# Toughness scaling of a fracture-dominated scratch

A probe is driven at constant depth $d$ along $+x$ through the surface of a brittle solid. In the uniaxial energy-release model, the tangential force $F_T$ at which a crack runs ahead of the probe depends on the toughness $K_c$, the wetted perimeter $p$ and the frontal area $A$ of the groove outline:

$$F_T = K_c\sqrt{2pA}.$$

For a sharp cone this gives $F_T\propto d^{3/2}$. Both results are derived below.

## Premises and conventions

**Geometry.** The *frontal projection* is the projection of the engaged part of the probe onto a plane normal to $x$. Its area is $A$. The *wetted perimeter* $p$ is the length of its outline along which probe and solid meet; the line along the free surface is not counted. The solid fills the outline up to its original surface, without pile-up.

**Crack.** The crack starts at the wetted outline and extends a distance $\ell$ ahead of the probe, parallel to $x$. It separates a prism of cross-section $A$ and length $\ell$ from the solid. The prism remains attached at its far end. The crack area, counted once and not once per face, is

$$S=p\,\ell .$$

**Loading.** The crack faces and the top surface are free of traction. The prism carries a uniform uniaxial compression of magnitude $\sigma=F_T/A$. Since the depth is held constant, the vertical force does no work.

**Material.** The solid is homogeneous, isotropic and linear elastic, with Young's modulus $E$. Friction and plastic dissipation are left out of the energy balance. The rest of the solid contributes a compliance $C_0$ that does not depend on $\ell$; this is the sense in which the substrate is thick.

**Fracture.** The crack advances when the energy release rate $G$, the energy released per unit crack area, reaches a material constant $G_c$, taken to be independent of the mix of opening and shear at the crack front. The toughness is defined by

$$K_c^2=E\,G_c .$$

## Compliance of the cracked solid

The uniaxial strain in the prism has magnitude $\sigma/E=F_T/(EA)$. Integrated over the length $\ell$, it shortens the prism by $F_T\ell/(EA)$. Adding the contribution of the rest of the solid gives the displacement $\delta$ of the loaded end,

$$\delta=C(\ell)\,F_T,\qquad C(\ell)=C_0+\frac{\ell}{EA}.$$

## Energy release rate

The stored elastic energy is $U=\tfrac12F_T\delta=\delta^2/(2C)$. If the crack advances at fixed $\delta$, the probe does no work, and the energy released comes from $U$ alone:

$$G=-\left.\frac{\partial U}{\partial S}\right|_{\delta}
=\frac{\delta^2}{2C^2}\frac{dC}{dS}
=\frac{F_T^2}{2}\,\frac{1}{p}\frac{dC}{d\ell}.$$

The last step uses $\delta/C=F_T$ and $dS=p\,d\ell$. With $dC/d\ell=1/(EA)$,

$$G=\frac{F_T^2}{2pAE}.$$

An advance at fixed force gives the same $G$. The probe then does the work $F_T\,d\delta=F_T^2\,dC$, while the stored energy $U=\tfrac12F_T^2C$ rises by $\tfrac12F_T^2\,dC$. The difference, $\tfrac12F_T^2\,dC$, is available to the crack.

## The critical force

Setting $G=G_c=K_c^2/E$ gives

$$\frac{F_T^2}{2pAE}=\frac{K_c^2}{E}
\quad\Longrightarrow\quad
K_c=\frac{F_T}{\sqrt{2pA}} .$$

Young's modulus cancels, because the same modulus sets the compliance of the prism and converts $G_c$ to $K_c$. The cancellation survives if the prism cannot strain sideways along $y$. With Poisson's ratio $\nu$ and $\sigma_z=0$, the condition $\varepsilon_y=0$ requires $\sigma_y=\nu\sigma_x$, so that

$$\varepsilon_x=\frac{\sigma_x-\nu\sigma_y}{E}=\frac{(1-\nu^2)\,\sigma_x}{E}.$$

The modulus $E'=E/(1-\nu^2)$ then replaces $E$ in the compliance. If the toughness is correspondingly defined by $K_c^2=E'G_c$, the force formula is unchanged.

Two further consequences follow.

**Stability.** At fixed $\delta$, $G=\delta^2/(2pEA\,C^2)$, and therefore

$$\left.\frac{\partial G}{\partial \ell}\right|_\delta=-\frac{2G}{EA\,C}<0 .$$

A small advance lowers $G$ below $G_c$, and the crack stops until $\delta$ is increased. During such controlled growth the force stays at the critical value, since that value does not contain $\ell$.

**Energy partition.** At the critical force, the work done by the probe per unit crack advance is

$$F_T\frac{d\delta}{d\ell}=\frac{F_T^2}{EA}=2p\,G_c .$$

One half, $pG_c$, creates crack surface. The other half is stored in the newly loaded length of prism.

## The sharp cone

Let the cone have a vertical axis, an ideally sharp tip and a half-apex angle $\theta$, measured from the axis. At height $z$ above the tip its radius is $z\tan\theta$, so the frontal projection is a triangle of height $d$. Its area is

$$A=\int_0^d 2z\tan\theta\,dz=d^2\tan\theta .$$

The two inclined sides form the wetted perimeter:

$$p=2\int_0^d\sqrt{1+\tan^2\theta}\,dz=\frac{2d}{\cos\theta}.$$

Hence

$$2pA=\frac{4d^3\tan\theta}{\cos\theta}=\frac{4d^3\sin\theta}{\cos^2\theta},$$

and the critical force is

$$F_T=\frac{2\sqrt{\sin\theta}}{\cos\theta}\,K_c\,d^{3/2}.$$

Doubling the depth multiplies the force by $2^{3/2}$, or 2.83. Solving for the toughness gives

$$K_c=\frac{\cos\theta}{2\sqrt{\sin\theta}}\,\frac{F_T}{d^{3/2}} .$$

## Where the exponent comes from

For any probe outline, taking the logarithm of $F_T=K_c\sqrt{2pA}$ and differentiating at constant $K_c$ gives the local exponent

$$n=\frac{d\ln F_T}{d\ln d}
=\frac12\left(\frac{d\ln p}{d\ln d}+\frac{d\ln A}{d\ln d}\right).$$

If the outline keeps its shape as the depth grows, then $p\propto d$ and $A\propto d^2$, which gives $n=\tfrac12(1+2)=\tfrac32$. The cone angle enters the prefactor but not the exponent.

A vertical rectangular blade of fixed width $w$ has a different scaling. Its bottom and two sides are wetted, so $p=w+2d$ and $A=wd$, and

$$n=\frac12+\frac{d}{w+2d}.$$

This rises from $\tfrac12$ for $d\ll w$ to $1$ for $d\gg w$. The exponent $\tfrac32$ thus belongs to the self-similar outline of the cone, while $K_c=F_T/\sqrt{2pA}$ applies to both probes.

## Condition for fracture to dominate

Suppose that the prism can carry a compressive stress no larger than a flow pressure $H$. For the cone, the stress needed for fracture is

$$\sigma_c=\frac{F_T}{A}
=\frac{2K_c}{\sqrt{d\,\sin\theta}} .$$

It falls with depth. Fracture precedes flow when $\sigma_c<H$, which means

$$d>d^*=\frac{4K_c^2}{H^2\sin\theta}.$$

A groove governed by flow would instead require $F_T=HA=Hd^2\tan\theta$, with exponent $2$. In this model the exponent therefore changes from $2$ to $\tfrac32$ at $d^*$.

## Numerical illustration: a thick alumina ceramic substrate

An alumina ceramic substrate of thickness 2 mm is scratched with a sharp cone of half-apex angle $\theta=$ 60°. The force readings below are invented for this exercise. The deepest groove is less than a tenth of the substrate thickness, and the substrate is treated as thick in the sense defined above.

For each reading the cone formula gives a separate toughness:

| Depth $d$ (µm) | Force $F_T$ (N) | $K_c$ (MPa m$^{1/2}$) |
|---:|---:|---:|
| 20 | 1.37 | 4.11 |
| 40 | 3.70 | 3.93 |
| 80 | 10.8 | 4.05 |

The exponent between the shallowest and deepest readings is

$$n=\frac{\ln(F_3/F_1)}{\ln(d_3/d_1)},$$

which equals 1.49, compared with the model value $\tfrac32$.

To combine the readings, write the predicted force as $K_cg_i$, with $g_i=2\sqrt{\sin\theta}\,d_i^{3/2}/\cos\theta$. Minimising $\sum_i(F_i-K_cg_i)^2$ requires $\sum_i g_i(F_i-K_cg_i)=0$, and so

$$K_c=\frac{\sum_i F_i g_i}{\sum_i g_i^2}.$$

The result is $K_c=$ 4.04 MPa m$^{1/2}$. Since $g_i^2\propto d_i^3$, this is an average of the three separate values with weights proportional to $d_i^3$; the deepest reading carries 87.7 % of the weight.

The remaining checks use an assumed Young's modulus of 400 GPa and an assumed flow pressure of 15 GPa. The fitted toughness then corresponds to a fracture energy $G_c=K_c^2/E$ of 40.8 J/m². The compressive strain $F_T/(EA)$ is largest for the shallowest reading, where it is 0.494 %. The transition depth $d^*$ is 0.335 µm, smaller than all three groove depths. Within the model, the three scratches are therefore fracture-dominated, and the $d^{3/2}$ law applies to them.

The three readings follow the fracture line and lie well below the steeper flow line, which crosses it at $d^*$; on either side of the crossing, the lower line gives the governing force. Both forces are plotted against depth on logarithmic axes for $\theta=$ 60°, with the fitted $K_c=$ 4.04 MPa m$^{1/2}$ and the assumed $H=$ 15 GPa held fixed.

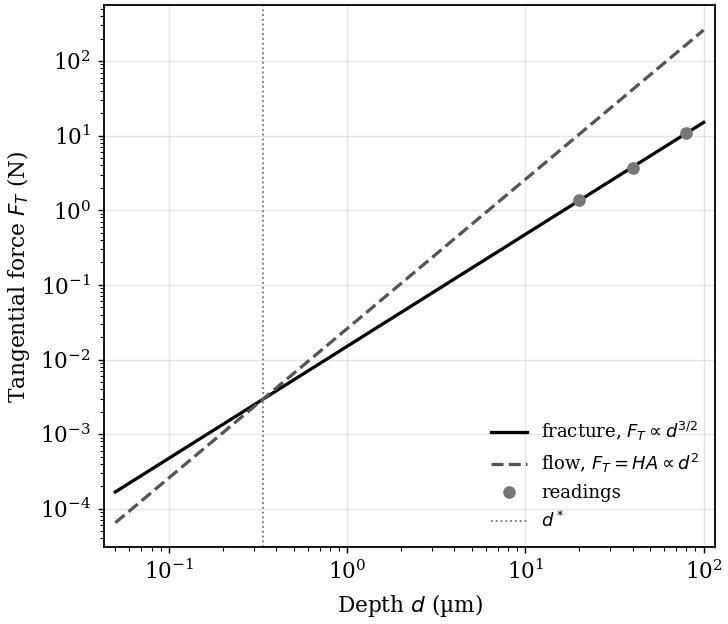

